\section*{Why does the thick-target PIXE yield contain $1/S$ and a ratio of cosines?}

\subsection*{Question}

I want to turn a count of arsenic X-rays into an arsenic density in a uniformly doped germanium wafer. The beam is 2.5 MeV protons, and they stop inside the wafer. The formula I have been given is
\begin{equation}
Y = Q\,G\,n\int_0^{E_0}\frac{\sigma_X(E)}{S(E)}\,
\exp\!\left[-\mu\,\frac{\cos\theta_1}{\cos\theta_2}\,R(E)\right]dE ,
\qquad
R(E)=\int_E^{E_0}\frac{dE'}{S(E')} .
\label{main}
\end{equation}
The photons are made along a path, so why is this an integral over energy, with the stopping power in the denominator? And why is the ratio of cosines this way up? I would like to see it derived by two unrelated arguments, so that I can check one against the other, and to know what each of them takes for granted. A worked number would help too.

\subsection*{Answer}

The factor $1/S$ converts a step in energy into a step in path length. The ratio of cosines converts the path of the proton into the path of the escaping photon. The first derivation below follows the protons inward and adds up the photons. The second never follows a proton to its end: it asks how the total count changes when a thin layer is peeled off the surface.

\subsubsection*{Symbols and common premises}

\begin{itemize}
\item $Q$ is the number of incident protons, that is, the collected beam charge divided by the elementary charge.
\item $n$ is the number of arsenic atoms per volume. It is uniform, and so are all other properties of the target.
\item $\sigma_X(E)$ is the production cross-section of the chosen arsenic line, per arsenic atom, at proton energy $E$. It is bounded and continuous.
\item $S(E)=-dE/ds>0$ is the energy lost per length of path $s$, taken as a continuous function of $E$.
\item $\mu$ is the linear attenuation coefficient of the target for the line. A photon that is absorbed or scattered on its way out is not counted.
\item $\theta_1$ is the angle between the beam and the surface normal, and $\theta_2$ the angle between the direction to the detector and the same normal. Both are below $90^\circ$, and the detector is on the beam side of a flat surface.
\item $G$ is the probability that an emitted line photon is counted if the target itself does not attenuate it. It contains the solid-angle fraction, the filter transmission and the detector efficiency. Emission is isotropic, and the detector is so far away that $G$ and $\theta_2$ are the same for all emission points.
\end{itemize}

The protons travel in straight lines, all with the same energy at the same path length, and none is lost before it stops. The counted photons come from direct proton impact on arsenic; excitation of arsenic by other X-rays or by electrons is left out. $Y$ is the expected count.

Two abbreviations are useful:
\begin{equation}
\kappa=\mu\,\frac{\cos\theta_1}{\cos\theta_2},
\qquad
T(E)=\int_0^{E}\frac{dE'}{S(E')} .
\label{abbr}
\end{equation}
$T(E)$ is the path length a proton of energy $E$ still has ahead of it. It is taken to be finite. The target is thicker than $T(E_0)\cos\theta_1$, so the protons stop inside it.

\subsubsection*{Derivation 1: follow the protons and add up the photons}

\textbf{Energy along the path.} A proton enters with $E(0)=E_0$ and obeys $dE/ds=-S(E)$. Separating the variables gives
\begin{equation}
s=\int_{E}^{E_0}\frac{dE'}{S(E')}=R(E) .
\label{path}
\end{equation}
So $R(E)$ is the path length already covered when the energy has fallen to $E$. It is not a depth; the depth is $z=R(E)\cos\theta_1$.

\textbf{Production.} On the path element $ds$ a proton meets $n\,ds$ arsenic atoms per unit area. The $Q$ protons therefore produce
\begin{equation}
dN=Q\,n\,\sigma_X(E(s))\,ds
\label{prod}
\end{equation}
line photons there.

\textbf{Escape.} These photons start at depth $z=s\cos\theta_1$. Towards the detector they cross a length $z/\cos\theta_2$ of target, so the fraction that gets out is
\begin{equation}
\exp\!\left(-\frac{\mu z}{\cos\theta_2}\right)
=\exp\!\left(-\mu\,\frac{\cos\theta_1}{\cos\theta_2}\,s\right)=e^{-\kappa s} .
\label{escape}
\end{equation}
This settles which way up the ratio stands. A beam at a larger $\theta_1$ makes its photons at a smaller depth for the same $s$, which puts $\cos\theta_1$ in the numerator. A detector at a larger $\theta_2$ sees them through more material, which puts $\cos\theta_2$ in the denominator.

\textbf{Sum.} Multiplying production, escape and detection, and integrating over the whole path, gives
\begin{equation}
Y=Q\,G\,n\int_0^{T(E_0)}\sigma_X(E(s))\,e^{-\kappa s}\,ds .
\label{sumpath}
\end{equation}

\textbf{Change of variable.} Since $S>0$, the energy falls steadily along the path and can replace $s$ as the variable. From \eqref{path}, $ds=-dE/S(E)$. The limits $s=0$ and $s=T(E_0)$ become $E=E_0$ and $E=0$, and the minus sign reverses their order:
\begin{equation}
Y=Q\,G\,n\int_0^{E_0}\frac{\sigma_X(E)}{S(E)}\,e^{-\kappa R(E)}\,dE .
\label{res1}
\end{equation}
With $\kappa$ from \eqref{abbr} this is \eqref{main}.

\subsubsection*{Derivation 2: peel a layer off the surface}

Now regard the count as a function $Y(E)$ of the beam energy $E$, with $Q$, the angles and the target fixed. The target may be treated as infinitely deep, because no proton reaches the added material and the counted photons leave through the front.

\textbf{Balance.} Mark off a surface layer that the protons cross on a short path $\delta$. Its thickness is $\delta\cos\theta_1$. The count has two parts.

\begin{enumerate}
\item Photons made inside the layer. The energy changes there by an amount that vanishes with $\delta$, and the escape fraction lies between $e^{-\kappa\delta}$ and 1. Their count is $Q\,G\,n\,\sigma_X(E)\,\delta+o(\delta)$.
\item Photons made below the layer. The protons arrive there with energy $E-S(E)\delta+o(\delta)$. What lies below is again an infinitely deep uniform target, identical to the first. With its surface bare it would give the count $Y(E-S\delta)+o(\delta)$. The layer lies in the way of these photons and passes the fraction $e^{-\kappa\delta}$.
\end{enumerate}

Together,
\begin{equation}
Y(E)=Q\,G\,n\,\sigma_X(E)\,\delta+e^{-\kappa\delta}\,Y\bigl(E-S(E)\delta\bigr)+o(\delta) .
\label{balance}
\end{equation}

\textbf{Differential equation.} Let $Y$ be differentiable. To first order in $\delta$ the second term is $Y-\kappa\delta\,Y-S\delta\,dY/dE$. The zeroth order cancels, and division by $\delta$ followed by $\delta\to0$ leaves
\begin{equation}
S(E)\,\frac{dY}{dE}+\kappa\,Y(E)=Q\,G\,n\,\sigma_X(E) .
\label{ode}
\end{equation}

\textbf{Starting value.} A beam of energy $E$ has the path $T(E)$ in which to make photons, so $0\le Y(E)\le Q\,G\,n\,\sigma_{\max}T(E)$, where $\sigma_{\max}$ is an upper bound of $\sigma_X$. Since $T(E)\to0$ as $E\to0$, it follows that $Y(0)=0$.

\textbf{Solution.} Because $dT/dE=1/S$, dividing \eqref{ode} by $S$ and multiplying by $e^{\kappa T(E)}$ makes the left side a total derivative:
\begin{equation}
\frac{d}{dE}\left[Y(E)\,e^{\kappa T(E)}\right]
=Q\,G\,n\,\frac{\sigma_X(E)}{S(E)}\,e^{\kappa T(E)} .
\label{factor}
\end{equation}
Integrate from 0 to $E_0$, use $Y(0)=0$, and divide by $e^{\kappa T(E_0)}$:
\begin{equation}
Y(E_0)=Q\,G\,n\int_0^{E_0}\frac{\sigma_X(E)}{S(E)}\,
e^{-\kappa\,[T(E_0)-T(E)]}\,dE .
\label{res2}
\end{equation}
The difference $T(E_0)-T(E)$ is the integral of $1/S$ from $E$ to $E_0$, which is $R(E)$. This is \eqref{main} again.

\subsubsection*{A worked number}

Take a model wafer: a doped semiconductor with smooth power laws for the two energy-dependent functions. The numbers below belong to this model and are not measured properties of germanium or arsenic.

The conditions are $E_0=$ 2.5 MeV, a beam charge of 10 $\mu$C, $\theta_1=$ 30$^\circ$, $\theta_2=$ 45$^\circ$, a dopant density $n=$ 0.05 nm$^{-3}$ and a wafer thickness of 0.5 mm. The assumed functions are
\begin{equation}
S(E)=S_r\left(\frac{E_r}{E}\right)^{1/2},
\qquad
\sigma_X(E)=\sigma_r\left(\frac{E}{E_r}\right)^{3},
\label{model}
\end{equation}
with the reference energy $E_r$ set equal to the beam energy above. The assumed parameters are $S_r=$ 400 MeV/cm, $\sigma_r=$ 10 barn, $\mu=$ 200 cm$^{-1}$ and $G=$ 0.0001.

\textbf{Closed form.} For this stopping power $T(E)=\tfrac23E/S(E)$. Write $T_0=T(E_0)$ and use the variable $x=T(E)/T_0=(E/E_0)^{3/2}$. Then $dE/S=T_0\,dx$, $R=T_0(1-x)$ and $\sigma_X=\sigma_X(E_0)\,x^2$. With $a=\kappa T_0$, equation \eqref{main} becomes
\begin{equation}
Y=Q\,G\,n\,\sigma_X(E_0)\,T_0\,J,
\qquad
J=\int_0^1x^2e^{-a(1-x)}\,dx .
\label{closed}
\end{equation}
Two integrations by parts, with a general upper limit $w$, give
\begin{equation}
K(w)=\int_0^{w}x^2e^{-a(1-x)}dx
=e^{-a(1-w)}\left(\frac{w^2}{a}-\frac{2w}{a^2}+\frac{2}{a^3}\right)-\frac{2e^{-a}}{a^3} ,
\label{K}
\end{equation}
and hence
\begin{equation}
J=K(1)=\frac1a-\frac{2}{a^2}+\frac{2}{a^3}\left(1-e^{-a}\right) .
\label{J}
\end{equation}

\textbf{Count.} The full path is $T_0=$ 41.7 $\mu$m, which reaches a depth of 36.1 $\mu$m, less than the wafer thickness. The effective coefficient is $\kappa=$ 245 cm$^{-1}$, so $a=$ 1.02 and $J=$ 0.263. The expected count is
\begin{equation}
Y = \text{3420} .
\label{count}
\end{equation}
With the cosines interchanged, the same inputs would give 3690 counts, which is 7.79 percent too many.

\textbf{Two limits.} For $a\to0$ the integral $J$ tends to $1/3$, and the count is that of a target transparent to its own line. In the example, attenuation leaves 78.9 percent of that count. For $a\to\infty$ the product $aJ$ tends to 1, so $Y$ approaches $Q\,G\,n\,\sigma_X(E_0)/\kappa$. The stopping power has then dropped out, because the photons that escape were made near the surface, where the protons still have the energy $E_0$.

The expected count $Y$ is plotted against the attenuation coefficient $\mu$ together with its two limits, for $E_0=$ 2.5 MeV, $\theta_1=$ 30$^\circ$, $\theta_2=$ 45$^\circ$ and all other inputs as in the worked example. The full result stays below both limits, following the transparent one at small $\mu$ and approaching the strong-attenuation one at large $\mu$. The example, at $\mu=$ 200 cm$^{-1}$, lies in the transition between them, where the full formula is needed.

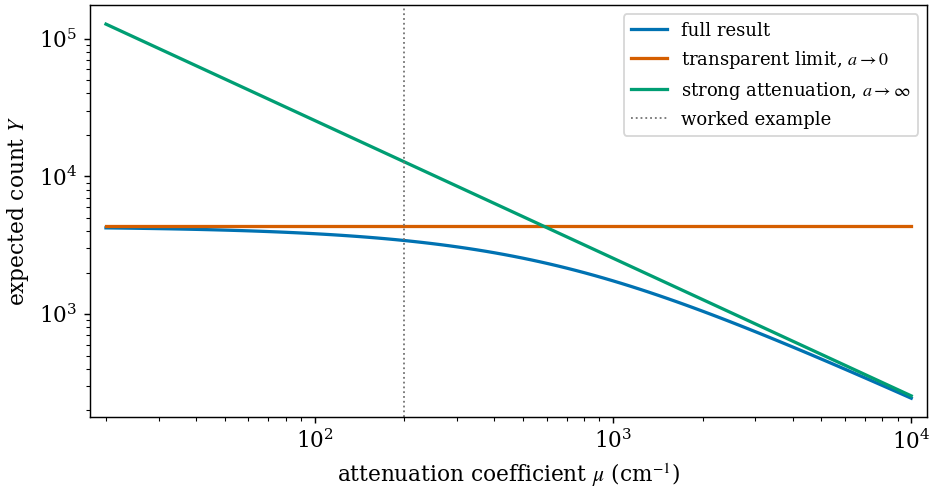

\textbf{Where the counts come from.} In Derivation 1, stopping the integral at a chosen path length gives the photons from the region above it. Half of the count comes from below the point where $K(w)=J/2$. The root is $w=$ 0.830, and the depth is $(1-w)\,T_0\cos\theta_1=$ 6.12 $\mu$m. The protons there have an energy of $w^{2/3}E_0=$ 2.21 MeV.

\textbf{Sensitivity to beam energy.} Derivation 2 gives the slope without a new integral. Solving \eqref{ode} for $dY/dE$ at $E_0$ and inserting \eqref{closed} yields
\begin{equation}
\frac{E_0}{Y}\frac{dY}{dE_0}
=\frac{E_0}{S(E_0)}\left[\frac{Q\,G\,n\,\sigma_X(E_0)}{Y}-\kappa\right]
=\frac32\left(\frac1J-a\right) = \text{4.17} .
\label{slope}
\end{equation}
To first order, a beam energy 1 percent too high raises the model's count by 4.17 percent.

\subsubsection*{From counts to density}

At fixed $S$ and $\mu$ the count is proportional to $n$, so
\begin{equation}
n=\frac{Y}{Q\,G}\left[\int_0^{E_0}\frac{\sigma_X(E)}{S(E)}\,e^{-\kappa R(E)}\,dE\right]^{-1} .
\label{invert}
\end{equation}
If your tables list mass quantities, put $S=\rho S_m$ and $\mu=\rho\mu_m$, where $\rho$ is the mass density of the target. In the exponent $\rho$ cancels between $\mu$ and $R$. In front, $n/S$ becomes $(n/\rho)/S_m$, and $n/\rho=fN_A/M$ for an arsenic mass fraction $f$ and molar mass $M$. The count then fixes $f$ without a value for $\rho$.

\subsubsection*{What each route assumes}

Both routes rest on the common premises: straight paths with a single energy at each path length, exponential attenuation, direct excitation, and one value each of $G$ and $\theta_2$. Agreement between them checks the algebra. It does not test those shared premises.

\textbf{Derivation 1} additionally needs the energy as a function of path length, so that \eqref{path} can be inverted. It does not need the target below a given point to resemble the whole. Two extensions follow directly:
\begin{itemize}
\item If the arsenic density varies with depth while $S$ and $\mu$ stay uniform, $n$ moves inside the integral as $n(R(E)\cos\theta_1)$.
\item If the target is a layer of thickness $t<T(E_0)\cos\theta_1$, the lower limit 0 is replaced by the exit energy $E_t$, defined by $R(E_t)=t/\cos\theta_1$.
\end{itemize}

\textbf{Derivation 2} additionally needs $Y$ to be differentiable in the beam energy, the starting value $Y(0)=0$, and a target that looks the same after a layer has been removed. A density that varies with depth breaks this last premise, and so does a target thinner than the depth $T(E_0)\cos\theta_1$ that the protons would reach in a thick one. In return, \eqref{ode} is a local relation. From counts measured at closely spaced beam energies on one uniform thick target, it gives the cross-section at each energy:
\begin{equation}
\sigma_X(E)=\frac{1}{Q\,G\,n}\left[S(E)\,\frac{dY}{dE}+\kappa\,Y(E)\right] .
\label{sigma}
\end{equation}